# Optical path error from the thermal boundary layer above a heated wafer

## Result

An immersion liquid fills the gap of height $H$ between the last lens surface and the wafer. From the moment of contact the wafer surface is held at $\Delta T_s$ above the initial temperature of the liquid. After a contact time $t$, with shear across the thermal layer neglected, light at normal incidence acquires the path error

$$
W(t)=2\,\frac{dn}{dT}\,\Delta T_s\sqrt{\frac{\kappa t}{\pi}},\qquad \sqrt{\kappa t}\ll H .
$$

Here $\kappa$ is the thermal diffusivity of the liquid and $n$ its refractive index at the exposure wavelength. The gap height does not appear. The heated liquid acts on the path like a layer at the full excess temperature $\Delta T_s$ with the thickness

$$
\delta(t)=2\sqrt{\frac{\kappa t}{\pi}},\qquad W=\frac{dn}{dT}\,\Delta T_s\,\delta .
$$

For a finite gap whose lens surface stays at the initial liquid temperature, let $W_H$ be the path error. Its ratio to $W$ obeys

$$
0\le 1-\frac{W_H(t)}{W(t)}\le 2\,e^{-H^2/(4\kappa t)} .
$$

The second proof below establishes this bound, which gives the condition $\sqrt{\kappa t}\ll H$ a quantitative meaning.

## Conventions and common premises

The height $z$ is measured from the wafer into the liquid, so the wafer is at $z=0$ and the lens at $z=H$. The excess temperature $\theta(z,t)$ is the liquid temperature minus its uniform initial value $T_0$. Contact begins at $t=0$.

The path error is the optical path through the heated liquid minus that through the unheated liquid, for one passage from lens to wafer:

$$
W_H(t)=\int_0^H\left[n(T_0+\theta)-n(T_0)\right]dz .
$$

A positive value means a longer optical path. The geometric gap is held fixed, and $dn/dT$ is taken as constant over the temperature excursion. The integral then becomes

$$
W_H(t)=\frac{dn}{dT}\int_0^H\theta(z,t)\,dz=\frac{dn}{dT}\,\Delta T_s\,\delta_H(t),\qquad
\delta_H(t)=\frac{1}{\Delta T_s}\int_0^H\theta\,dz .
$$

The thermal problem is thereby reduced to finding the length $\delta_H$.

At the wafer the liquid moves with the surface. Neglecting shear extends this common velocity through the thermal layer. In the frame of the wafer the liquid is then at rest, and no heat is carried by flow. With lateral conduction also neglected and $\kappa$ constant, each vertical column obeys

$$
\frac{\partial\theta}{\partial t}=\kappa\,\frac{\partial^2\theta}{\partial z^2},\qquad
\theta(z,0)=0,\qquad \theta(0,t)=\Delta T_s .
$$

Absorption of exposure light in the liquid is left out, so the wafer is the source of the heating.

## Worked case

The water film is represented by a model liquid with an assumed diffusivity of 0.15 mm²/s and an assumed $dn/dT$ of -1 × 10⁻⁴ K⁻¹. The wafer is held 0.01 K above the liquid for 0.05 s, and the gap is 1 mm. The vacuum wavelength is 193 nm.

The diffusion length $\sqrt{\kappa t}$ is 0.0866 mm, and the equivalent thickness $\delta$ is 0.0977 mm. The path error is

$W=$ −0.0977 nm,

which is −5.06 × 10⁻⁴ vacuum wavelengths. The negative sign follows from the negative assumed $dn/dT$: the heated path is optically shorter.

The table keeps the same liquid, gap and wafer heating, and varies the contact time. The column "cold lens" holds the lens surface at $T_0$. The column "insulated lens" lets no heat pass into the lens. Both columns use the finite-gap series derived in the second proof.

| $t$ (s) | $\sqrt{\kappa t}/H$ | $W$ (nm) | $W_H$, cold lens (nm) | $W_H$, insulated lens (nm) | Bound for cold lens |
|---:|---:|---:|---:|---:|---:|
| 0.01 | 0.0387 | −0.04370 | −0.04370 | −0.04370 | 8.3 × 10⁻⁷³ |
| 0.05 | 0.0866 | −0.09772 | −0.09772 | −0.09772 | 6.7 × 10⁻¹⁵ |
| 0.25 | 0.194 | −0.2185 | −0.2185 | −0.2185 | 0.0025 |
| 1 | 0.387 | −0.4370 | −0.4078 | −0.4369 | 0.38 |

The last column is $2e^{-H^2/(4\kappa t)}$, the upper bound on the relative shortfall of the cold-lens value below $W$.

## First proof: similarity solution in a deep liquid

This proof replaces the gap by a liquid that extends to $z\to\infty$, where $\theta\to0$. The problem then contains no length of its own. The lengths available are $z$ and $\sqrt{\kappa t}$, which suggests the form

$$
\theta(z,t)=\Delta T_s\,f(\eta),\qquad \eta=\frac{z}{2\sqrt{\kappa t}} .
$$

**Reduction to an ordinary equation.** Since $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial z=1/(2\sqrt{\kappa t})$,

$$
\frac{\partial\theta}{\partial t}=-\Delta T_s\,\frac{\eta}{2t}f'(\eta),\qquad
\kappa\frac{\partial^2\theta}{\partial z^2}=\Delta T_s\,\frac{1}{4t}f''(\eta).
$$

Equating the two sides and multiplying by $4t/\Delta T_s$ gives

$$
f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\infty)=0 .
$$

The condition at infinity covers both the distant liquid and the initial state, because $\eta\to\infty$ when $t\to0$ at fixed $z>0$.

**Temperature profile.** The equation is of first order in $f'$, with the solution $f'=-Ce^{-\eta^2}$. Integration from zero to infinity requires

$$
f(\infty)-f(0)=-C\int_0^\infty e^{-u^2}du=-\frac{C\sqrt\pi}{2}=-1,
$$

so $C=2/\sqrt\pi$. Therefore

$$
f(\eta)=1-\frac{2}{\sqrt\pi}\int_0^\eta e^{-u^2}du=\operatorname{erfc}\eta .
$$

This function satisfies the heat equation and all the stated conditions. Bounded solutions of this half-space problem are unique, so the similarity form has lost no generality.

**Integration along the ray.** With $dz=2\sqrt{\kappa t}\,d\eta$,

$$
\delta(t)=\int_0^\infty f\,dz=2\sqrt{\kappa t}\int_0^\infty\operatorname{erfc}\eta\,d\eta .
$$

Integration by parts gives

$$
\int_0^\infty\operatorname{erfc}\eta\,d\eta
=\left[\eta\operatorname{erfc}\eta\right]_0^\infty+\frac{2}{\sqrt\pi}\int_0^\infty\eta\,e^{-\eta^2}d\eta .
$$

The boundary term is zero at $\eta=0$. For its upper end, note that $u/\eta\ge1$ throughout the range $u\ge\eta$, so that

$$
\eta\operatorname{erfc}\eta=\frac{2\eta}{\sqrt\pi}\int_\eta^\infty e^{-u^2}du
\le\frac{2}{\sqrt\pi}\int_\eta^\infty u\,e^{-u^2}du=\frac{e^{-\eta^2}}{\sqrt\pi}\to0 .
$$

The remaining integral of $\eta e^{-\eta^2}$ equals $1/2$. Hence

$$
\int_0^\infty\operatorname{erfc}\eta\,d\eta=\frac{1}{\sqrt\pi},\qquad
\delta(t)=2\sqrt{\frac{\kappa t}{\pi}} .
$$

Multiplication by $(dn/dT)\Delta T_s$ gives the stated $W(t)$. $\square$

## Second proof: thermal modes of the finite gap

This proof keeps the lens at $z=H$ and holds its surface at the initial liquid temperature, $\theta(H,t)=0$. It uses neither the similarity form nor the error function.

**Mode expansion.** The steady profile that meets both boundary values is $\Delta T_s(1-z/H)$. The difference between $\theta$ and this profile vanishes at both walls, so it can be expanded in the functions $\sin(n\pi z/H)$, with $n=1,2,\dots$ In this section the integer $n$ labels modes. Each mode decays as $e^{-n^2\pi^2\kappa t/H^2}$.

At $t=0$ the difference is $-\Delta T_s(1-z/H)$. The required sine coefficients are

$$
\frac{2}{H}\int_0^H\left(1-\frac zH\right)\sin\frac{n\pi z}{H}\,dz=\frac{2}{n\pi} .
$$

The temperature in the gap is therefore

$$
\frac{\theta(z,t)}{\Delta T_s}=1-\frac zH-\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin\frac{n\pi z}{H}\;e^{-n^2\pi^2\kappa t/H^2} .
$$

**Path integral of the modes.** The integral of $\sin(n\pi z/H)$ over the gap is $2H/(n\pi)$ for odd $n$ and zero for even $n$. This leaves

$$
\delta_H(t)=H\left[\frac12-\frac{4}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2\kappa t/H^2}}{n^2}\right],
$$

where the sum runs over positive odd $n$. The series converges uniformly for $t\ge0$, because its terms are bounded by $1/n^2$. Since the sum of $1/n^2$ over positive odd $n$ is $\pi^2/8$, the value at the start of contact is $\delta_H(0)=0$.

**Growth rate.** For $t>0$ the exponential factors permit differentiation term by term:

$$
\frac{d\delta_H}{dt}=\frac{4\kappa}{H}\sum_{n\ \mathrm{odd}}e^{-n^2\pi^2\kappa t/H^2} .
$$

At short times many modes contribute. Poisson summation turns this slowly convergent sum into a rapidly convergent one. For $a>0$, apply it to the function $e^{-a(2x+1)^2}$ sampled at all integers $x$. With $u=2x+1$, the Fourier integral of index $k$ is

$$
\int_{-\infty}^{\infty}e^{-a(2x+1)^2}e^{-2\pi ikx}dx
=\frac{(-1)^k}{2}\int_{-\infty}^{\infty}e^{-au^2}e^{-i\pi ku}du
=\frac{(-1)^k}{2}\sqrt{\frac{\pi}{a}}\;e^{-\pi^2k^2/(4a)} .
$$

The samples run over positive and negative odd numbers, which contribute equally. Thus

$$
2\sum_{n\ \mathrm{odd}}e^{-an^2}
=\frac12\sqrt{\frac{\pi}{a}}\left[1+2\sum_{k=1}^{\infty}(-1)^k e^{-\pi^2k^2/(4a)}\right].
$$

Setting $a=\pi^2\kappa t/H^2$ gives $\sqrt{\pi/a}=H/\sqrt{\pi\kappa t}$, and the growth rate becomes

$$
\frac{d\delta_H}{dt}=\sqrt{\frac{\kappa}{\pi t}}\;S(t),\qquad
S(t)=1+2\sum_{k=1}^{\infty}(-1)^k e^{-k^2H^2/(4\kappa t)} .
$$

The gap height has cancelled from the prefactor. It remains in the exponentials.

**Bound and limit.** The sum in $S$ alternates in sign, and its terms decrease in magnitude to zero. Its first term is negative, so

$$
0\le1-S(t)\le2e^{-H^2/(4\kappa t)} .
$$

Because $\delta_H(0)=0$, integration from the start of contact yields

$$
\delta_H(t)=\sqrt{\frac{\kappa}{\pi}}\int_0^t\frac{S(t')}{\sqrt{t'}}\,dt' .
$$

Replacing $S$ by one gives $2\sqrt{\kappa t/\pi}=\delta(t)$. The bound on $1-S$ grows with time, so its value at the end of the interval covers all earlier times. Consequently

$$
\left(1-2e^{-H^2/(4\kappa t)}\right)\delta(t)\le\delta_H(t)\le\delta(t).
$$

As $\kappa t/H^2\to0$, the ratio $\delta_H/\delta$ tends to one. Multiplication by $(dn/dT)\Delta T_s$ gives the stated path error and its independence of the gap. $\square$

## Change of the lens boundary

The second proof also covers a lens surface that passes no heat. Let $\theta_{2H}(z,t)$ be the cold-lens solution for a gap of height $2H$, and form

$$
\theta_{\mathrm{ins}}(z,t)=\theta_{2H}(z,t)+\theta_{2H}(2H-z,t),\qquad 0\le z\le H .
$$

This sum obeys the heat equation, starts from zero and equals $\Delta T_s$ at the wafer. It is symmetric about $z=H$, so its gradient vanishes there. It is thus the solution for the insulated lens. Integration over $0\le z\le H$ gives

$$
\delta_H^{\mathrm{ins}}(t)=\delta_{2H}(t).
$$

The bound on the relative shortfall changes to $2e^{-H^2/(\kappa t)}$. Both lens conditions lead to the same short-time path error.

The step $\delta_H^{\mathrm{ins}}=\delta_{2H}$ carries the cold-lens result over to the insulated lens; the plot shows both equivalent thicknesses and the deep-liquid $\delta$, all divided by $H$, against $\sqrt{\kappa t}/H$, so that no other parameter remains. The three curves start along the same straight line. The cold-lens curve leaves it first and levels off at $1/2$, while the insulated-lens curve follows it about twice as far and levels off at 1.

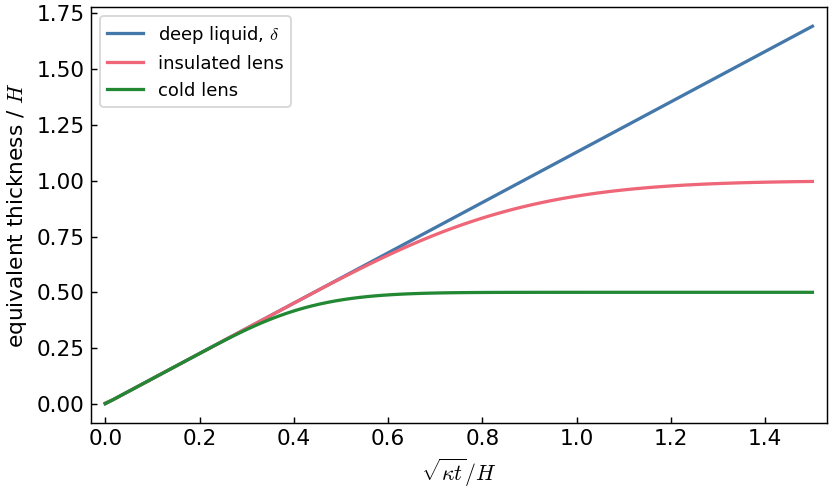

## Consequences for tolerances and field variation

A relative shortfall no larger than $\varepsilon$, with $0<\varepsilon<2$, is assured for the cold lens when $2e^{-H^2/(4\kappa t)}\le\varepsilon$, or

$$
t\le\frac{H^2}{4\kappa\ln(2/\varepsilon)} .
$$

For the model liquid and a chosen $\varepsilon$ of 0.01, this time is 0.315 s. The contact time of the worked case lies below it.

Two columns with contact times $t_a$ and $t_b$ and equal wafer heating differ in path by

$$
W(t_a)-W(t_b)=2\,\frac{dn}{dT}\,\Delta T_s\sqrt{\frac{\kappa}{\pi}}\left(\sqrt{t_a}-\sqrt{t_b}\right).
$$

For $t_a$ of 0.05 s and $t_b$ of 0.04 s the difference is −0.0103 nm in the model liquid. For a small change in contact time, differentiation gives $dW/W=dt/(2t)$: the relative change in path error is half the relative change in contact time.

## What each route assumes

**Both routes** assume:

- a uniform initial liquid temperature and a wafer surface held at constant $\Delta T_s$ from the start of contact;
- constant $\kappa$ and constant $dn/dT$;
- vertical conduction alone, with no shear, vertical flow, lateral conduction or absorbed light;
- a fixed geometric gap and one passage at normal incidence.

**The similarity route** further assumes a liquid of unlimited depth that stays at its initial temperature far from the wafer. It supplies the temperature profile in closed form. The gap is absent from its premises, so this route by itself gives no estimate of the effect of a finite gap.

**The mode route** assumes a finite gap and a specified thermal condition at the lens. Its main proof takes a lens surface at the initial liquid temperature, and the symmetric sum extends it to an insulated lens. It requires $\kappa t/H^2\to0$ at the last step, and it supplies the bound on the error made when this ratio is finite.